\section*{How a dipole-bound electron in a plane responds to change}

Model a Si inversion layer as one electron of charge $-e$ and isotropic mass $m$, moving in the plane between two dielectric half-spaces, silicon and oxide, with no screening by other carriers or a gate. A neutral defect is a point dipole $p$ lying in this plane, inside a hard wall of radius $r_0$. With $\theta$ measured from the dipole axis, the method of images gives, in SI units and for $r>r_0$,
\begin{equation}
V=-\frac{ep\cos\theta}{4\pi\varepsilon_0\kappa r^2},\qquad
\kappa=\frac{\varepsilon_{\rm Si}+\varepsilon_{\rm ox}}{2}.
\end{equation}
Take $\varepsilon_{\rm Si}=11.7$ (compiled value, Ioffe Institute) and assume $m=0.2\,m_e$, $\varepsilon_{\rm ox}=4$, $p/e=1$~nm and $r_0=1$~nm. All numerical results belong to this model.

\textbf{Question.} How does the ground-state binding energy $B_1$ respond if, one at a time, (A) $p$ is multiplied by 1.1, (B) $m$ is doubled, (C) $\varepsilon_{\rm ox}$ is doubled, (D) $r_0$ is doubled, (E) the dipole is reversed?

\subsection*{1. Is there anything to bind the electron?}

\emph{Predict: $V$ averages to zero around every circle. Must $p$ exceed a threshold?}

For $\psi=R(r)\Phi(\theta)$ and binding energy $B=\hbar^2k^2/2m$, the Schr\"odinger equation separates:
\begin{equation}\label{eq:ang}
-\Phi''-\lambda\cos\theta\,\Phi=\gamma\Phi,\qquad
\lambda=\frac{mep}{2\pi\varepsilon_0\kappa\hbar^2},
\end{equation}
\begin{equation}\label{eq:rad}
-R''-\frac{R'}{r}+\frac{\gamma}{r^2}R=-k^2R.
\end{equation}
With $\theta=2z$, Eq.~\eqref{eq:ang} is Mathieu's equation $\Phi_{zz}+(a-2q\cos2z)\Phi=0$, with $a=4\gamma$, $q=-2\lambda$ and period $\pi$ in $z$. We follow its lowest eigenvalue $\gamma_0=a_0(q)/4$, whose channel contains the ground state. The trial function $1+\lambda\cos\theta$ gives
\begin{equation}
\gamma_0\le-\frac{\lambda^2}{2+\lambda^2}<0\qquad(\lambda\ne0).
\end{equation}
Every nonzero dipole therefore produces a radial attraction.

In the normalised basis $\cos j\theta$, $j=0,1,\dots$, the angular operator is tridiagonal. Its diagonal is $j^2$; the entry linking $j=0$ and $1$ is $-\lambda/\sqrt2$, and the other neighbour entries are $-\lambda/2$. The shift $\theta\to\theta+\pi$ shows that $\gamma_0$ is even in $\lambda$, so second-order perturbation theory yields
\begin{equation}\label{eq:weak}
\gamma_0=-\tfrac12\lambda^2+O(\lambda^4).
\end{equation}

\subsection*{2. The ladder of levels}

\emph{Predict: does an arbitrarily weak attraction suffice?}

Put $\nu=\sqrt{-\gamma_0}$, $x=kr$ and $t=\ln x$. Equation~\eqref{eq:rad} becomes
\begin{equation}\label{eq:log}
\frac{d^2R}{dt^2}+(\nu^2-x^2)R=0.
\end{equation}
The solution decaying at large $x$ is the modified Bessel function $K_{i\nu}(x)$. For $x\ll1$ it is proportional to $\sin[\nu\ln(x/2)-\varphi]$, where $\varphi=\arg\Gamma(1+i\nu)$ is taken continuous from zero. It has infinitely many zeros for any $\nu>0$, and each zero $x_n=k_nr_0$ satisfies the wall condition. Thus \emph{the critical dipole moment is zero}. For $x_n\ll1$,
\begin{equation}\label{eq:levels}
B_n=\frac{2\hbar^2}{mr_0^2}\exp\frac{2(\varphi-n\pi)}{\nu},\qquad
L\equiv\ln\frac{B_n}{B_{n+1}}=\frac{2\pi}{\nu}.
\end{equation}
By Eq.~\eqref{eq:log}, the zeros are more than $\pi/\nu$ apart in $t$ and none lies above $x=\nu$. Since $x_1\exp(\pi/\nu)>\nu$ in all cases below, $n=1$ is the ground state.

\subsection*{3. Signs by reasoning}

\emph{Predict the five signs. In which case do two effects compete?}

As a minimum of expectation values linear in $\lambda$, $\gamma_0$ is concave. Being zero at $\lambda=0$ and negative elsewhere, it falls as $|\lambda|$ grows, which deepens the radial potential. Hence (A) strengthens binding, while (C) raises $\kappa$ and weakens it.

In (B), a larger $\lambda$ competes with the prefactor $1/m$. A heavier mass lowers the positive kinetic energy of every trial state and leaves $V$ unchanged, so binding grows.

Change (D) leaves $\lambda$ and $x_n$ fixed and divides every $B_n$ by four. Change (E) is a rotation and alters no level.

\subsection*{4. Sizes by estimate and by calculation}

Diagonalising the angular matrix with 12 basis functions at $\lambda=0.963$ gives $\nu=0.597$, $L=10.53$ and $B_1=8.17~\mu$eV. Numerical differentiation gives the slope $s=d\ln\nu/d\ln\lambda=0.816$.

Mark changed quantities by a tilde. Holding $s$ and $\varphi/\nu$ fixed in Eq.~\eqref{eq:levels} gives the estimates
\begin{equation}\label{eq:est}
\tilde L\approx L\left|\frac{\lambda}{\tilde\lambda}\right|^{s},\qquad
\frac{\tilde B_1}{B_1}\approx\frac{mr_0^2}{\tilde m\tilde r_0^2}\exp(L-\tilde L).
\end{equation}
A small relative change of $p$ is thus amplified in $B_1$ by about $sL=8.6$.

\emph{Estimate the five factors before reading the table.}

The calculated columns use a new diagonalisation at each $\tilde\lambda$, followed by Eq.~\eqref{eq:levels}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $\tilde\lambda$ & $\tilde L$, est. & $\tilde L$, calc. & $\tilde B_1/B_1$, est. & $\tilde B_1/B_1$, calc.\\
\hline
(A) dipole & $1.06$ & $9.74$ & $9.75$ & $2.20$ & $2.26$\\
(B) mass & $1.93$ & $5.98$ & $6.24$ & $47.2$ & $50.2$\\
(C) oxide & $0.767$ & $12.67$ & $12.73$ & $0.117$ & $0.104$\\
(D) wall & $0.963$ & $10.53$ & $10.53$ & $1/4$ & $0.250$\\
(E) reversal & $-0.963$ & $10.53$ & $10.53$ & $1$ & $1$\\
\hline
\end{tabular}
\end{center}

The predicted directions are confirmed, and each estimated factor lies within a fifth of the calculated one. The modest increase of $p$ more than doubles the binding energy. In (B) the exponential gains a factor of 100, which the prefactor halves.

\subsection*{5. A much weaker dipole}

\emph{Predict: is binding lost if $p$ is divided by ten?}

For $0<\lambda\ll1$, Eq.~\eqref{eq:weak} gives $2\pi/\nu=2\sqrt2\,\pi/\lambda+O(\lambda)$, while $\varphi/\nu\to-C_E$, with $C_E$ Euler's constant. Therefore
\begin{equation}
\frac{B_{n+1}}{B_n}\simeq\exp\left(-\frac{2\sqrt2\,\pi}{\lambda}\right),\qquad
B_1\simeq\frac{2\hbar^2}{mr_0^2}\exp\left(-2C_E-\frac{2\sqrt2\,\pi}{\lambda}\right).
\end{equation}
At $\tilde\lambda=0.0963$ this limit gives $\tilde L=92.3$, against $92.5$ by diagonalisation, and the calculated $B_1$ drops by 35.7 powers of ten. The ladder survives: as $p\to0$ its binding energies vanish faster than any power of $p$, yet stay positive at every $p\ne0$.

The plot below shows $B_1$ from Eq.~\eqref{eq:levels} against $p/e$ for the reference parameters $m=0.2\,m_e$, $\varepsilon_{\rm ox}=4$ and $r_0=1$~nm, and with each of these doubled in turn. Doubling $r_0$ divides $B_1$ by four at every $p$, whereas the mass and the oxide act through $\lambda$ in the exponent and matter more as the dipole weakens. The weak-dipole limit follows the steep fall of the reference curve towards small $p$, but overestimates $B_1$ throughout this range.

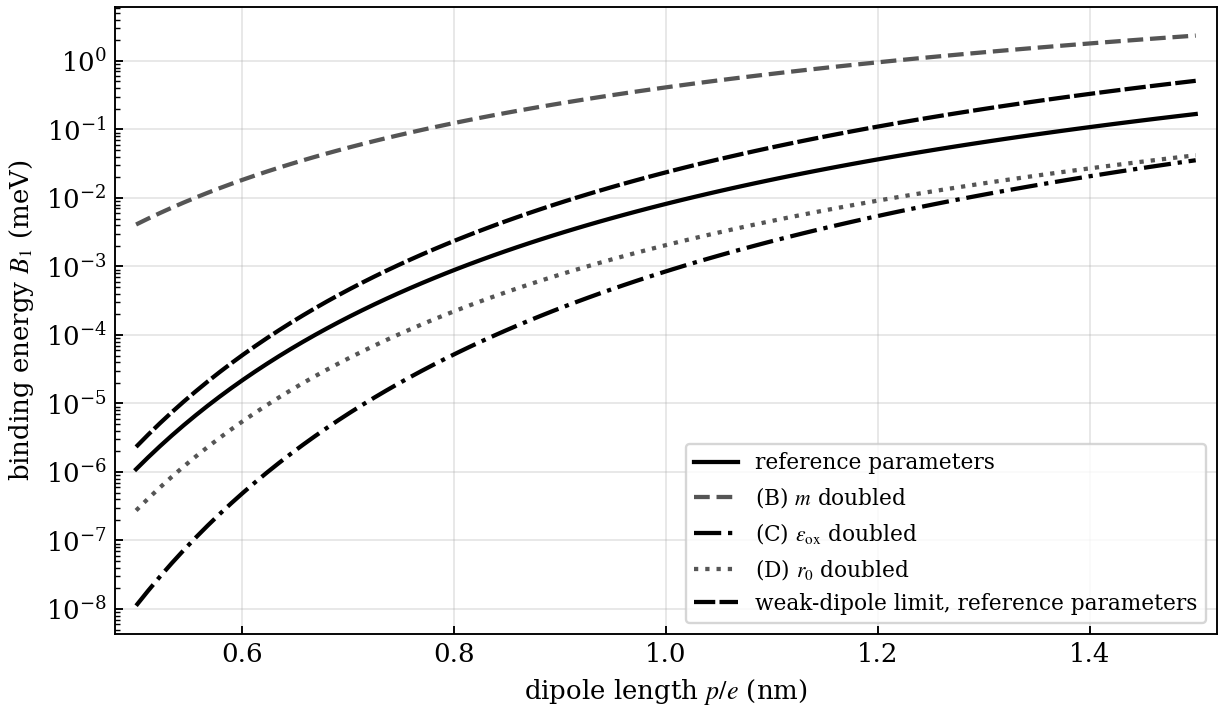

